Margin comments on the quarter-wave loaded-line phase shifter

Beside the statement

A lossless line of characteristic impedance Zc, a quarter wavelength long at the design frequency f₀, joins two ports of real reference impedance Z₀. Each end of the line carries a shunt susceptance, and the two are switched together between +B and −B, with B > 0. For a phase step φ in the range 0 < φ < π, the choice

Zc = Z₀ cos(φ/2),   B = tan(φ/2)/Z₀   (1)

gives zero reflection in both states at f₀. The result follows, without any expansion in B, from a circuit with two nodes and two modes. The numbers below belong to a 45° bit at 18 GHz with Z₀ = 50 Ω, switched by GaAs field-effect transistors (FETs).

Beside the signs

The time dependence is exp(jωt), so a shunt admittance jB with B > 0 is capacitive. The ports lie at the loads, and currents are counted into the ports. The circuit is linear, and it is lossless until the last comment. Admittances are made dimensionless with Z₀:

b = BZ₀,   k = Z₀/Zc.

The signed load in the state s = + or − is written bₛ, so that the statement has b₊ = b and b₋ = −b. The incident and outgoing waves at a port are (V + Z₀I)/2 and (V − Z₀I)/2. With the normalised admittance matrix y defined by Z₀I = yV, and with 1 standing for the unit matrix, the scattering matrix is

S = (1 − y)(1 + y)⁻¹.   (2)

The lag ψ is defined by S₂₁ = |S₂₁| exp(−jψ), and the step is φ = ψ₊ − ψ₋. Angles in formulas are in radians.

Beside "at both ends": one node is too few

Let both ports share a single node with normalised shunt admittance jβ. The source sees 1 + jβ, so S₁₁ = −jβ/(2 + jβ) and S₂₁ = 1 + S₁₁. A match forces β = 0, and then S₂₁ = 1. A matched phase step therefore needs at least two nodes.

Beside "quarter-wave line": two nodes are enough

A line of electrical length θ, with 0 < θ < π, obeys V₂ = V₁ cos θ − jZcI₁ sin θ, and the same relation with the ports exchanged. Solving for the currents and adding the loads gives

y₁₁ = y₂₂ = jβ,   y₁₂ = y₂₁ = jκ,   (3)

with a node susceptance β and a coupling κ given by

β = bₛ − k cot θ,   κ = k/sin θ.   (4)

The smallest model replaces the line by an inductor L₀ between the two nodes and a capacitor C₀ from each node to ground. Choose ω₀L₀ = 1/(ω₀C₀) = Zc, where ω₀ = 2πf₀, and put x = f/f₀. The inductor contributes −jk/x to the diagonal of y and +jk/x off the diagonal, and each capacitor contributes jkx to the diagonal. The matrix again has the form (3), now with

β = bₛ + k(x − 1/x),   κ = k/x.   (5)

At f₀ the line has θ = π/2 and the model has x = 1. Both then give β = bₛ and κ = k, so no measurement at the ports at that frequency distinguishes them.

Beside "match": the two modes

The eigenvectors of (3) are the even mode (1, 1) and the odd mode (1, −1), with susceptances β + κ and β − κ. By (2) each mode is reflected with unit magnitude:

Γₑ = [1 − j(β + κ)]/[1 + j(β + κ)] = exp[−2j arctan(β + κ)],
Γₒ = [1 − j(β − κ)]/[1 + j(β − κ)] = exp[−2j arctan(β − κ)].

A wave entering port 1 alone is half the sum of the two modes. Hence S₁₁ = (Γₑ + Γₒ)/2 and S₂₁ = (Γₑ − Γₒ)/2, which over a common denominator read

S₁₁ = (1 + β² − κ²)/D,   S₂₁ = −2jκ/D,   D = 1 + κ² − β² + 2jβ.   (6)

The reflection vanishes when the two modes return in antiphase, that is, when

κ² − β² = 1.   (7)

This condition is even in β. One line impedance, given by k² = 1 + b², therefore matches the state +b and the state −b together.

Under (7) the denominator becomes D = 2(1 + jβ), and κ = |1 + jβ|. Thus

S₂₁ = −jκ/(1 + jβ),   |S₂₁| = 1,   ψ = π/2 + arctan β.   (8)

With β = ±b the step is φ = 2 arctan b. It follows that b = tan(φ/2) and k = √(1 + b²) = 1/cos(φ/2), which is (1). Each step was forced, so (1) is the unique matched design of this circuit for a given φ.

Beside the numbers

For the 45° bit, b = 0.4142 and k = 1.082, so that B = 8.284 mS and Zc = 46.19 Ω. The two-node model has L₀ = 408 pH and C₀ = 191 fF. Its modes at f₀ are as follows.

State + (load +B)
  even mode: susceptance 1.497, phase of Γₑ -112.5°
  odd mode: susceptance -0.668, phase of Γₒ 67.5°
  lag ψ₊ = 112.5°

State − (load −B)
  even mode: susceptance 0.668, phase of Γₑ -67.5°
  odd mode: susceptance -1.497, phase of Γₒ 112.5°
  lag ψ₋ = 67.5°

In each state the two susceptances multiply to −1 and the two phases differ by π, so S₂₁ = Γₑ. Switching turns both mode reflections through the same angle φ, which keeps them in antiphase.

Beside "equal susceptances"

Let the nodes have different susceptances β₁ and β₂. Then (2) gives

S₁₁ = [1 + β₁β₂ − κ² + j(β₂ − β₁)]/[(1 + jβ₁)(1 + jβ₂) + κ²].

The imaginary part of the numerator vanishes if and only if β₁ = β₂. Equality of the two loads is thus required by the match, and no choice of line impedance makes up for a difference between them.

Beside the factor cos(φ/2)

Since cos(φ/2) = 1 − φ²/8 + …, a calculation to first order in φ finds Zc = Z₀. The cost of keeping that value follows from (6) with κ = 1 and β = ±b. For b² < 2,

|S₁₁| = b²/√(4 + b⁴),   step = 2 arctan[2b/(2 − b²)].

With the loads of the example, one load alone would reflect an amplitude b/√(4 + b²) = 0.203. Two loads on a quarter-wave line of impedance Z₀ reflect 0.0855 and give a step of 48.7°. Lowering the line impedance to 46.19 Ω removes the reflection and brings the step to 45°.

Beside the lags π/2 ± φ/2

An unloaded line of impedance Z₀ and length ψ has, by (4), β = −cot ψ and κ = 1/sin ψ. For ψ = π/2 ± φ/2 these are β = ±tan(φ/2) and κ = 1/cos(φ/2), the values of the design. At f₀ the bit therefore has the same matrix as a matched line whose length is switched between these two values.

Shunt switches act on the diagonal of y and leave κ unchanged, so the two equivalent lines must have the same sin ψ. Two different angles between 0 and π with the same sine lie symmetrically about π/2. This fixes the mean lag at π/2 and confines the step to φ < π. As φ approaches π, (1) sends Zc to zero and B to infinity.

Beside the general statement: a line of any length

Equations (6) to (8) used nothing about the circuit beyond the form (3) and κ > 0. They therefore hold for every line with 0 < θ < π. Two distinct matched states with a common κ must have opposite β, so a step φ requires β = ±tan(φ/2) and κ = 1/cos(φ/2), as in the two-node model. Solving (4) for the line and the loads, with k cot θ = κ cos θ, gives

Zc = Z₀ cos(φ/2)/sin θ,   b± = cos θ/cos(φ/2) ± tan(φ/2).   (9)

The lags remain π/2 ± φ/2 whatever θ is. The part of the load common to both states cancels the line's own diagonal term −k cot θ. That part vanishes at θ = π/2 and nowhere else in the range, so the quarter wavelength is the length for which the two loads are equal and opposite, and (9) then reduces to (1).

Another member of the family is θ = π/2 − φ/2. It has Zc = Z₀, b₋ = 0 and b₊ = 2 tan(φ/2). For the example this is a line of 67.5° that is unloaded in one state and loaded with b₊ = 0.828 in the other. At f₀ it has the same scattering matrix as the quarter-wave design in both states.

Beside "switched between +B and −B": the FET

Take as an assumed switch model a FET whose drain-source path is a short circuit when on and a capacitance Coff when off, with a gate bias network that draws no radio-frequency current. Connect it from the node to ground through a series inductor L. The branch reactance at f₀ is ω₀L when on and ω₀L − 1/(ω₀Coff) when off. A reactance X has susceptance −1/X, so the two reactances must be +1/B and −1/B:

L = 1/(ω₀B),   Coff = B/(2ω₀).   (10)

The example needs L = 1.07 nH and a FET sized to Coff = 36.6 fF. The off capacitance is thereby part of the design and causes no error at f₀. The off state supplies +B and has the larger lag.

For the line, assume coplanar conductors of zero thickness on a non-magnetic GaAs half-space with vacuum above, with widths chosen to give Zc, and treat the field as quasi-static. Without the substrate, the conductor plane is a mirror plane of the electric field, so the normal field vanishes in the gaps. The same potential then satisfies the boundary conditions with the substrate present. The capacitance per length is multiplied by εeff = (1 + ε)/2, and the inductance per length is unchanged. Take for ε the static dielectric constant 12.87 (compiled value at room temperature, Rakita 2019), treated as independent of frequency. Then εeff = 6.93, and with c the speed of light the quarter wavelength of this model line is c/(4f₀√εeff) = 1.58 mm.

Beside "at f₀": where the model and the line part

By (6) the lag is ψ = π/2 + arg D wherever κ > 0, which for the quarter-wave line includes all frequencies below 2f₀. At a matched point D = 2(1 + jβ) and dD = 2κ dκ − 2β dβ + 2j dβ. Taking the imaginary part of dD/D and using (7) gives

dψ = dβ − (β/κ) dκ.   (11)

Let a prime denote d/dx at x = 1. A dispersionless line of length θ at f₀ has length xθ at other frequencies, so (4) gives β′ = bₛ′ + kθ/sin²θ and κ′ = −κθ cot θ. The term kθ/sin²θ is common to both states and drops out of the step, which leaves

φ′ = b₊′ − b₋′ + 2θ cot θ tan(φ/2).   (12)

The last term vanishes at θ = π/2, because the coupling of a quarter-wave line is stationary in frequency. The slope of the step then comes from the loads alone. The two-node model has κ′ = −k instead, and (11) gives φ′ = b₊′ − b₋′ + 2b.

The FET branches (10) have

b₊ = bx/(2 − x²),   b₋ = −b/x,

so b₊′ = 3b and b₋′ = b. Hence φ′ = 2b for the quarter-wave line and φ′ = 4b for the two-node model, or 2.64° and 5.27° per GHz. The full expressions (4) to (6) give:

At 17 GHz
  line: step 43.1°, |S₁₁| = 0.052 in state + and 0.048 in state −
  two-node model: step 40.9°

At 19 GHz
  line: step 48.6°, |S₁₁| = 0.076 in state + and 0.042 in state −
  two-node model: step 51.6°

The two-node model thus reproduces the design at f₀, but with these loads its step drifts twice as fast as that of the line to first order in the detuning.

The steps of the line and of the two-node model cross at 45° at f₀, and both bend above their tangents, so that each drifts faster above the design frequency than below it. The curves follow from (4) to (6) with Zc = 46.19 Ω and the FET branches held at L = 1.07 nH and Coff = 36.6 fF. The straight lines have the first-order slopes of 2.64° and 5.27° per GHz.

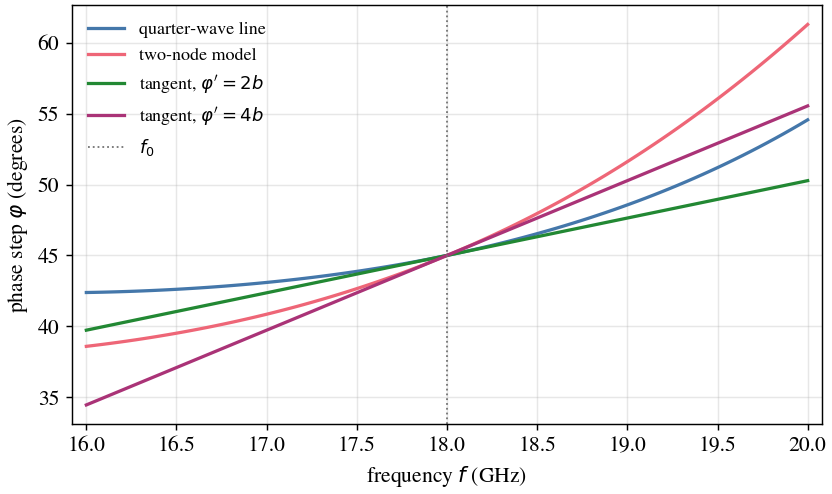

Beside "lossless": the on-resistance

Give the conducting FET a resistance Ron, keep the rest of the circuit lossless, and return to f₀. The normalised load admittance of state − becomes

u = Z₀/(Ron + j/B) = b/(ρ + j),   ρ = RonB = 2ω₀RonCoff.

The algebra leading to (6) holds for a complex diagonal element, so jβ may be replaced by u:

S₁₁ = (1 − u² − k²)/D,   S₂₁ = −2jk/D,   D = (1 + u)² + k².   (13)

To first order in ρ, u = −jb + bρ and D = 2(1 − jb)(1 + bρ). The new factor is real, so the step is unchanged at this order. The transmitted amplitude falls by the fraction

bρ = 2ω₀RonCoff tan(φ/2),

and a reflection of magnitude bρ sin(φ/2) appears. At a given frequency and step, the FET enters through the product RonCoff alone.

For an assumed RonCoff = 0.25 ps, the model switch has Ron = 6.83 Ω and ρ = 0.0565. Equation (13) gives an insertion loss −20 log₁₀|S₂₁| of 0.2024 dB in the on state, against 0.2035 dB from the term linear in ρ. The on-state reflection is |S₁₁| = 0.0087, the off state remains matched, and the step of the model bit is 44.92°.